# Appendix. The valence bond ground state of O₂ and S₂: two three-electron bonds

A homonuclear diatomic molecule made of two $ns^2np^4$ atoms, such as O₂ or S₂, has six π electrons to distribute over two perpendicular planes. One distribution places two electrons in one plane, paired in a Heitler–London bond, and four in the other. A second places three electrons in each plane. We derive the energy difference between these structures, then the spin of the lowest state, and evaluate both results for a model of S₂.

## A.1 Premises and conventions

**Premise 1 (orbitals).** The nuclei A and B are fixed on the $z$ axis at a distance $R$. Six of the twelve valence electrons form a σ bond and two σ lone pairs. This frame and the atomic cores are the same in all the states compared, so their energy is omitted. The remaining six electrons occupy four real, normalized p orbitals, $a_x, a_y$ on A and $b_x, b_y$ on B. Each pair transforms like $(x,y)$ under rotations about the axis and reflections in planes containing it. The phases are chosen so that

$$
S=\langle a_x|b_x\rangle=\langle a_y|b_y\rangle ,\qquad 0<S<1 .
$$

**Premise 2 (Hamiltonian).** The structures are compared by means of an effective Hamiltonian $H_0=\sum_i h(i)$ acting in the space of these four orbitals. The one-electron operator $h$ is real, independent of spin and of the orbital occupation, and has the symmetry of the molecule. The reflection $x\to-x$ reverses the $x$ orbitals and leaves the $y$ orbitals unchanged, so overlaps and elements of $h$ between the two planes vanish. We drop the plane label when one plane is considered.

**Premise 3 (sign of the coupling).** With $\alpha=\langle a|h|a\rangle=\langle b|h|b\rangle$, the reduced resonance integral

$$
\beta=\langle a|h|b\rangle-\alpha S \tag{1}
$$

is negative.

**Premise 4 (electron repulsion).** The degeneracy of the lowest level of $H_0$ is resolved by first-order perturbation theory in

$$
W=\sum_{i<j}\frac{\kappa}{r_{ij}}-\sum_i v(i),\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}. \tag{2}
$$

Here $v$ is the average repulsion already contained in $h$; it is independent of spin and has the symmetry of the molecule. Spin–orbit coupling is not part of the model.

Replacing $h$ by $h-\alpha$ shifts every six-electron energy by the same amount, $-6\alpha$. We make this replacement, after which the diagonal elements of $h$ are zero and the element between $a$ and $b$ is $\beta$. A bar marks a spin-down orbital, and $|\cdots|$ denotes a Slater determinant of $n$ electrons with the prefactor $1/\sqrt{n!}$. Determinants of overlapping orbitals are then not normalized, and their norms must be carried along.

## A.2 The energy from the norm

Let $D$ and $D'$ be determinants built from the spin orbitals $u_i$ and $u'_j$, and define the matrices $M_{ij}=\langle u_i|u'_j\rangle$ and $h_{ij}=\langle u_i|h|u'_j\rangle$. Expansion of the determinants gives $\langle D|D'\rangle=\det\mathbf M$, a signed sum of products of $n$ overlaps. The operator $H_0$ acts on one electron at a time, so in each product it replaces one overlap after another by the corresponding element of $h$. Differentiation of a product performs the same replacement, and therefore

$$
\langle D|H_0|D'\rangle=\frac{d}{d\lambda}\det(\mathbf M+\lambda\mathbf h)\Big|_{\lambda=0}. \tag{3}
$$

With our energy zero, an entry of $\mathbf M+\lambda\mathbf h$ equals 1 for identical spin orbitals, $S+\lambda\beta$ for $a$ and $b$ of the same plane and spin, and 0 otherwise. The determinant depends on $\lambda$ through the combination $S+\lambda\beta$, so the derivative in Eq. (3) equals $\beta\,d/dS$ applied to $\det\mathbf M$.

Now take a structure $\Psi=\sum_D c_D D$ with real coefficients that do not depend on $S$, and let $N(S)=\langle\Psi|\Psi\rangle$. Summing Eq. (3) over all pairs of determinants gives $\langle\Psi|H_0|\Psi\rangle=\beta\,dN/dS$. The energy of the structure is thus

$$
E=\beta\,\frac{d\ln N}{dS}. \tag{4}
$$

The matrix $\mathbf M$ falls into blocks, one for each plane and spin, and its determinant is the product of the block determinants. A block holding one electron contributes 1 if the electron is in the same orbital on both sides and $S$ if it is in different orbitals. A block holding two electrons of equal spin in $a$ and $b$ contributes

$$
\det\begin{pmatrix}1&S\\ S&1\end{pmatrix}=1-S^2 . \tag{5}
$$

Two consequences follow from the block form. For an antisymmetrized product of an $x$ function and a $y$ function the norm factorizes, $N=N_xN_y$, and by Eq. (4) the energies of the two planes add. For determinants with different numbers of electrons in a given plane the blocks are not square, and $\det(\mathbf M+\lambda\mathbf h)$ vanishes for all $\lambda$. Such determinants are orthogonal and are not coupled by $H_0$.

## A.3 Two, three and four electrons in one plane

### The Heitler–London bond

The covalent singlet is

$$
\Psi_2=|a\,\bar b|+|b\,\bar a| ,
$$

whose spatial part is proportional to $a(1)b(2)+b(1)a(2)$. Each determinant has unit norm. Their mutual overlap is $S^2$, one factor $S$ coming from each spin. Hence $N_2=2(1+S^2)$, and Eq. (4) gives

$$
E_2=\frac{2\beta S}{1+S^2}. \tag{6}
$$

This energy is negative by Premises 1 and 3.

### The three-electron bond

Three electrons in two orbitals form a pair on one atom and a single electron on the other. For spin projection $+1/2$ the two arrangements are $|a\,b\,\bar a|$, with the pair on A, and $|a\,b\,\bar b|$, with the pair on B. The atoms are equivalent, so the eigenfunctions in this two-dimensional space are

$$
\Psi_3^{\pm}=|a\,b\,\bar a|\pm|a\,b\,\bar b| . \tag{7}
$$

The spin-up block contributes $1-S^2$ to every overlap. The spin-down block contributes 1 to the diagonal terms and $S$ to the cross terms. Thus $N_3^{\pm}=2(1-S^2)(1\pm S)$, and

$$
E_3^{\pm}=-\frac{2\beta S}{1-S^2}\pm\frac{\beta}{1\pm S}.
$$

The first term is the repulsion of the two electrons of equal spin. The second comes from the resonance of the remaining electron between the atoms. Since $\beta<0$, the upper sign gives the lower energy, and this combination is the three-electron bond. Over a common denominator its energy is

$$
E_3=\frac{-2\beta S+\beta(1-S)}{1-S^2}=\frac{\beta(1-3S)}{1-S^2}. \tag{8}
$$

It is negative for $S<1/3$ and positive for $S>1/3$. The function with spin projection $-1/2$ has the same energy, because $h$ does not depend on spin.

### The four-electron repulsion

Four electrons fill the plane, giving the single determinant $\Psi_4=|a\,b\,\bar a\,\bar b|$. Both spin blocks have the form of Eq. (5), so $N_4=(1-S^2)^2$ and

$$
E_4=-\frac{4\beta S}{1-S^2}. \tag{9}
$$

This energy is positive: two lone pairs in the same plane repel.

## A.4 Comparison of the two structures

Structure I has a Heitler–London bond in the $x$ plane and four electrons in the $y$ plane. Together with the σ bond, it is the doubly bonded structure in which all electrons are paired. Adding Eqs. (6) and (9),

$$
E_{\mathrm I}=2\beta S\,\frac{(1-S^2)-2(1+S^2)}{1-S^4}=-\frac{2\beta S(1+3S^2)}{1-S^4}. \tag{10}
$$

Thus $E_{\mathrm I}>0$: the repulsion outweighs the bond. An equivalent structure is obtained by interchanging the planes. It has a different number of electrons in each plane, so by Section A.2 resonance between the two leaves the expectation value of $H_0$ unchanged.

Structure II has a three-electron bond in each plane, and

$$
E_{\mathrm{II}}=2E_3=\frac{2\beta(1-3S)}{1-S^2}. \tag{11}
$$

Subtracting Eq. (10) from Eq. (11) with the common denominator $1-S^4=(1-S^2)(1+S^2)$ gives

$$
E_{\mathrm{II}}-E_{\mathrm I}=2\beta\,\frac{(1-3S)(1+S^2)+S(1+3S^2)}{1-S^4}.
$$

The cubic terms of the numerator cancel, leaving $1-2S+S^2=(1-S)^2$. One factor $1-S$ cancels against the denominator, and

$$
\boxed{\,E_{\mathrm{II}}-E_{\mathrm I}=\frac{2\beta(1-S)}{(1+S)(1+S^2)}<0\,} \tag{12}
$$

The inequality holds throughout $0<S<1$, since $\beta$ is negative and the other factors are positive. It includes the range $S>1/3$, in which a three-electron bond is itself repulsive. At fixed $\beta$, the gap $\Delta=E_{\mathrm I}-E_{\mathrm{II}}$ has a numerator that decreases with $S$ and a denominator that increases, so it falls monotonically from $2|\beta|$ as $S\to0$ to zero as $S\to1$.

The overlap $S$ is varied at fixed $\beta$ in the figure, which shows $E_{\mathrm I}$, $E_{\mathrm{II}}$ and $\Delta$ from Eqs. (10)–(12) in units of $|\beta|$. The paired structure is repulsive at every nonzero overlap, whereas structure II is bound up to $S=1/3$. Beyond that point both energies are positive and continue to approach each other, but structure II remains the lower.

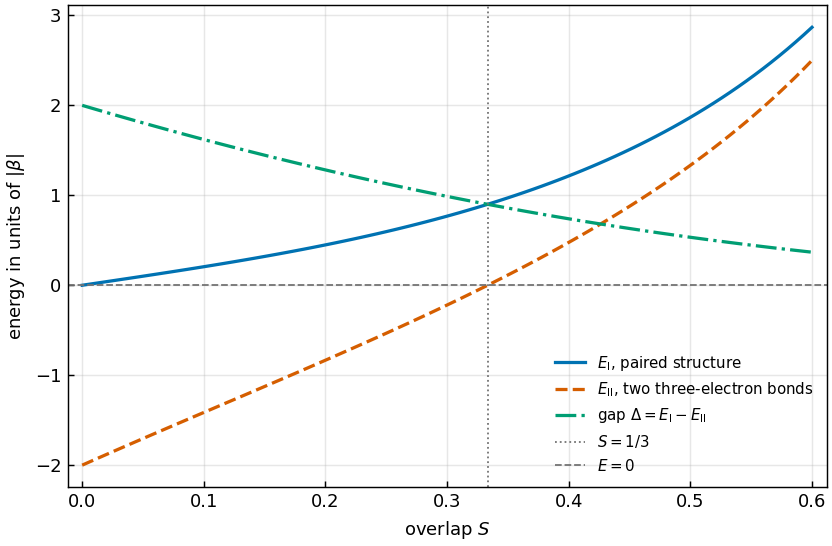

## A.5 The unpaired orbitals and the lowest level

To find the orbital that carries the spin of a three-electron bond, introduce in each plane the orthonormal combinations

$$
\phi=\frac{a+b}{\sqrt{2(1+S)}},\qquad \chi=\frac{a-b}{\sqrt{2(1-S)}}. \tag{13}
$$

They diagonalize $h$, with eigenvalues $\epsilon_\phi=\beta/(1+S)$ and $\epsilon_\chi=-\beta/(1-S)$, so that $\epsilon_\phi<0<\epsilon_\chi$.

A determinant is linear in each of its orbitals. The two terms of $\Psi_3^+$ therefore combine into one determinant whose spin-down orbital is $a+b$, a multiple of $\phi$. Replacing the spin-up pair $a,b$ by the independent combinations $\phi,\chi$ multiplies this determinant by a constant. Hence

$$
\Psi_3^+\propto|\phi\,\chi\,\bar\phi| . \tag{14}
$$

The unpaired electron occupies the antibonding orbital $\chi$. Structure II is the configuration $\phi_x^2\phi_y^2\chi_x\chi_y$, and its energy $4\epsilon_\phi+2\epsilon_\chi$ reproduces Eq. (11). The bonding orbitals are full, so this is the lowest eigenvalue of $H_0$ that the Pauli principle allows for six electrons.

The same orbitals show where the gap comes from. By Eq. (13),

$$
a(1)b(2)+b(1)a(2)=(1+S)\,\phi(1)\phi(2)-(1-S)\,\chi(1)\chi(2).
$$

The Heitler–London bond thus contains the configuration $\chi^2$ with the weight $w=(1-S)^2/[2(1+S^2)]$. Its $\phi^2$ part, combined with the filled $y$ plane, has the energy $4\epsilon_\phi+2\epsilon_\chi=E_{\mathrm{II}}$. Its $\chi^2$ part lies higher by $2(\epsilon_\chi-\epsilon_\phi)=-4\beta/(1-S^2)$. Consequently

$$
\Delta=2w\,(\epsilon_\chi-\epsilon_\phi)=-\frac{2\beta(1-S)}{(1+S)(1+S^2)}, \tag{15}
$$

in agreement with Eq. (12).

The gap is therefore the cost, under $H_0$, of keeping the two-electron bond covalent. If ionic terms are admitted until that bond becomes $\phi^2$, the paired structure becomes degenerate with structure II. The lowest level of $H_0$ comprises the six ways of placing two electrons in the four spin orbitals of $\chi_x$ and $\chi_y$. Four belong to structure II, and two are the closed shells $\chi_x^2$ and $\chi_y^2$. Premise 4 must be applied to all six.

## A.6 The triplet and its singlet partner

The filled shell $\phi_x^2\phi_y^2$ is invariant under spin rotations and under the symmetry operations of the molecule. Its internal repulsion is a constant. Its Coulomb and exchange field, like $v$, acts as a multiple of the unit matrix on the pair $\chi_x,\chi_y$. These parts of $W$ shift the six states equally, and the splitting comes from the mutual repulsion of the two electrons in the $\chi$ orbitals.

For two real densities write

$$
(f|g)=\kappa\iint\frac{f(\mathbf r_1)\,g(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 ,
$$

and define

$$
J=(\chi_x^2|\chi_y^2),\qquad J_0=(\chi_x^2|\chi_x^2)=(\chi_y^2|\chi_y^2),\qquad X=(\rho|\rho),
$$

where $\rho=\chi_x\chi_y$. Integrals such as $(\chi_x^2|\rho)$ change sign under $x\to-x$ and vanish. The open-shell states therefore do not mix with the closed shells.

**Open shells.** The two unpaired spins of structure II couple to a triplet and a singlet. Antisymmetry of the total wave function assigns to them the spatial functions

$$
\Phi_{\mathrm T,\mathrm S}=\frac{\chi_x(1)\chi_y(2)\mp\chi_y(1)\chi_x(2)}{\sqrt2}, \tag{16}
$$

with the upper sign for the triplet. Because $\chi_x$ and $\chi_y$ are orthogonal and are not coupled by $h$, both functions are normalized as written, and no bonding term like Eq. (6) arises between the two electrons. In the expectation value of $\kappa/r_{12}$ the two direct terms give $J/2$ each and the two cross terms give $\mp X/2$ each. The repulsion is $J-X$ for the triplet and $J+X$ for the singlet, so

$$
\boxed{\,E_{\mathrm S}-E_{\mathrm T}=2X\,} \tag{17}
$$

To fix the sign of the exchange integral $X$, define $\tilde\rho(\mathbf q)=\int\rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}d^3r$. The Fourier transform of $1/r$ is $4\pi/q^2$, and the convolution theorem gives

$$
X=\frac{\kappa}{2\pi^2}\int\frac{|\tilde\rho(\mathbf q)|^2}{q^2}\,d^3q . \tag{18}
$$

The integrand is non-negative and $\rho$ is not identically zero. Hence $X>0$, and the triplet lies $2X$ below its singlet partner.

**Closed shells.** The functions $\chi_x(1)\chi_x(2)$ and $\chi_y(1)\chi_y(2)$ each have the diagonal element $J_0$, and the element between them is $X$. Their difference and sum have the repulsions $J_0-X$ and $J_0+X$.

Axial symmetry relates $J_0$ to $J$. A rotation by $\pi/4$ turns $\chi_x$ into $(\chi_x+\chi_y)/\sqrt2$, whose density is $\tfrac12(\chi_x^2+\chi_y^2)+\rho$. The self-repulsion is unchanged by the rotation, so $J_0=\tfrac12(J_0+J)+X$, or $J_0=J+2X$. The two closed-shell combinations thus lie at $J+X$ and $J+3X$.

All six states are even under inversion. The function $\Phi_{\mathrm T}$ is invariant under rotation about the axis and changes sign under $x\to-x$, which makes it a $\Sigma^-$ state. The sum of the closed shells is invariant under both operations and is $\Sigma^+$. Their difference and $\Phi_{\mathrm S}$ transform like $x^2-y^2$ and $2xy$, the two components of a $\Delta$ term.

| Term | Number of states | Origin | Energy above the triplet |
|---|---|---|---|
| ${}^3\Sigma_g^-$ | 3 | structure II, triplet | $0$ |
| ${}^1\Delta_g$ | 2 | structure II, singlet; difference of closed shells | $2X$ |
| ${}^1\Sigma_g^+$ | 1 | sum of closed shells | $4X$ |

Under Premises 1–4, the ground state is therefore the ${}^3\Sigma_g^-$ triplet with one σ bond and two three-electron π bonds.

## A.7 Numerical illustration: a model of S₂

We model an isolated S₂ molecule of a sulfur process gas by representing each valence $p_\pi$ orbital by one Gaussian function. With the origin at the bond midpoint and the nuclei at $\mathbf A$ and $\mathbf B$,

$$
a_x=C\,x\,e^{-\gamma|\mathbf r-\mathbf A|^2},\qquad C^2=4\gamma\left(\frac{2\gamma}{\pi}\right)^{3/2},
$$

and likewise for the other three orbitals. Both $S$ and $X$ then follow from $\gamma$ and $R$.

The identity $|\mathbf r-\mathbf A|^2+|\mathbf r-\mathbf B|^2=2r^2+R^2/2$ turns a product of orbitals on different atoms into a function centred at the midpoint. It gives

$$
S=e^{-\gamma R^2/2} \tag{19}
$$

and $a_xb_y=b_xa_y=S\rho_0(\mathbf r)$, where $\rho_0=C^2xy\,e^{-2\gamma r^2}$. By Eq. (13) the exchange density is

$$
\rho(\mathbf r)=\frac{\rho_0(\mathbf r-\mathbf A)+\rho_0(\mathbf r-\mathbf B)-2S\rho_0(\mathbf r)}{2(1-S)}. \tag{20}
$$

Let $k(d)$ be the Coulomb interaction of two copies of $\rho_0$ separated by $d$ along the axis. The transform of $\rho_0$ is $-(q_xq_y/4\gamma)\,e^{-q^2/8\gamma}$, so the argument leading to Eq. (18) gives

$$
k(d)=\frac{\kappa}{2\pi^2}\int\frac{q_x^2q_y^2}{16\gamma^2}\,\frac{e^{-q^2/4\gamma}}{q^2}\,\cos(q_zd)\,d^3q .
$$

Write $e^{-q^2/4\gamma}/q^2=\int_{1/4\gamma}^\infty e^{-cq^2}dc$. The integrals over $q_x$ and $q_y$ then give $\sqrt\pi/(2c^{3/2})$ each, and that over $q_z$ gives $\sqrt{\pi/c}\,e^{-d^2/4c}$. With the substitution $c=1/(4\gamma t^2)$,

$$
k(d)=\frac{\kappa}{128\sqrt\pi\,\gamma^2}\int_{1/4\gamma}^\infty c^{-7/2}e^{-d^2/4c}\,dc=\frac{\kappa}{2}\sqrt{\frac{\gamma}{\pi}}\int_0^1t^4e^{-\gamma d^2t^2}\,dt . \tag{21}
$$

The three densities in the numerator of Eq. (20) have the weights $1$, $1$ and $-2S$. Their self-interactions sum to $(2+4S^2)k(0)$. The cross terms between the two atoms give $2k(R)$, and those between the atoms and the midpoint give $-8S\,k(R/2)$. Division by $4(1-S)^2$ yields

$$
X=\frac{(1+2S^2)\,k(0)-4S\,k(R/2)+k(R)}{2(1-S)^2}. \tag{22}
$$

We assume a bond length $R$ = 1.9 Å, an exponent $\gamma$ = 0.9 Å⁻² and a reduced resonance integral $\beta$ = −2.0 eV. These are model parameters, and the results below are those of the model. Equation (19) gives $S$ = 0.197, which is less than $1/3$, so each three-electron bond is attractive.

| Quantity | Equation | Energy (eV) |
|---|---|---|
| Heitler–London bond, $E_2$ | (6) | −0.759 |
| Three-electron bond, $E_3$ | (8) | −0.851 |
| Four-electron repulsion, $E_4$ | (9) | 1.64 |
| Paired structure, $E_{\mathrm I}$ | (10) | 0.881 |
| Two three-electron bonds, $E_{\mathrm{II}}$ | (11) | −1.70 |

By Eq. (12), the structure with two three-electron bonds lies 2.58 eV below the paired structure. In the form of Eq. (15), this gap is the weight $w$ = 0.310 times the double promotion energy of 8.32 eV.

Equation (21) gives $k(0)$ = 0.771 eV, $k(R/2)$ = 0.438 eV and $k(R)$ = 0.0995 eV, and Eq. (22) then gives $X$ = 0.453 eV. The model S₂ molecule has a ${}^3\Sigma_g^-$ ground state, with its singlet partner ${}^1\Delta_g$ at $2X$ = 0.907 eV and the ${}^1\Sigma_g^+$ state at $4X$ = 1.81 eV above it.